Two panels side by side show the same flat honeycomb lattice, each with a different hole cut in it. Orange circles are A sites, with an orbital energy of +1.5 eV; blue squares are B sites, at −1.5 eV. Grey bonds join each site to three neighbours of the other kind, and one bond in every three is vertical. Short bond stubs at the border show that the lattice continues. Inside the holes, the removed sites are marked in their old colours: orange diagonal crosses for A, blue plus signs for B.

Hole 1, on the left, is a triangle pointing up. From top to bottom its rows hold one cross, one plus, two crosses, two pluses and three crosses. The surviving sites that lost a bond to the hole are all blue squares: three up the left side, three up the right and three along the bottom.

Hole 2, on the right, is larger and more rounded. Its rows, again from the top, hold two pluses, three crosses, three pluses, two crosses, two pluses and one cross. Both colours appear on its rim.

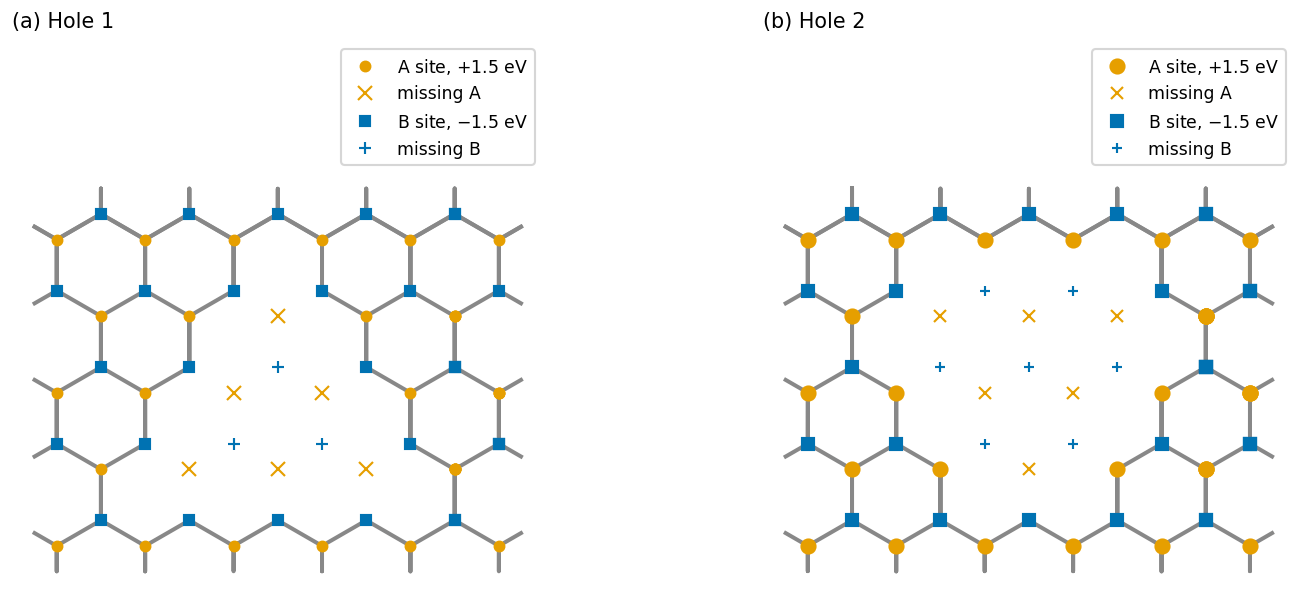

The drawing represents a model with one orbital per site and electrons hopping only between neighbouring A and B sites. The intact lattice has a band gap from −1.5 to +1.5 eV. In this model no hole, whatever its shape, can put a level strictly inside that gap. What a hole can do is force levels to sit exactly at a gap edge, and the drawing is enough to count them.

Take Hole 1. It removes six A sites and three B sites, so in a large repeating cell containing this hole, B sites outnumber A sites by three. Now look for a state that lives on B alone. Its amplitudes must make the hopping into every surviving A site cancel, which gives one condition per A site. With three more amplitudes than conditions, at least three independent solutions exist. They never touch an A site, so their energy is that of the B orbitals: −1.5 eV, the top of the valence band. If a hole removes more B than A, the roles swap and the levels sit at +1.5 eV, the bottom of the conduction band.

The same number can be read from the rim, without knowing what was inside. Every removed site had three bonds. A bond between two removed sites counts once for A and once for B, so it drops out of the difference. Only the cut bonds remain:

$$n_A-n_B=\frac{c_B-c_A}{3}$$

Here $n_A$ and $n_B$ are the numbers of removed sites, and $c_A$ and $c_B$ are the numbers of cut bonds that end on surviving A and B sites. For Hole 1, $(9-0)/3=3$, in agreement with the marks inside. It works like Gauss's law: a count around the boundary reveals the imbalance enclosed.

This sets how the effect scales. Enlarge the triangle by a row of three B sites and then a row of four A sites below it. The hole now lacks ten A and six B, and guarantees four edge levels. A triangle of this family with $n$ crosses in its bottom row removes $n^2$ sites but guarantees only $n$ levels. The guaranteed number follows the length of the rim, not the area of the hole, and it reaches that full rate only because every cut bond ends on the same sublattice.

Now use the rule on Hole 2. Go round its rim, count the cut bonds ending on blue squares and on orange circles, subtract and divide by three. The row-by-row tally of crosses and pluses must give the same answer. Hole 2 removes four more sites than Hole 1, yet it guarantees fewer levels, and they belong to the opposite edge of the gap: cut bonds of different colours cancel.

In a real two-species layer, the site energies next to a hole generally change, and electrons can also hop between sites of the same kind. Either effect can move levels into the gap, the guaranteed ones as well as others drawn from either band. The count therefore describes the starting point: the least number of levels that the missing sites alone place at an edge, and which edge it is. How many levels end up inside the gap, and where, depends on those extra terms.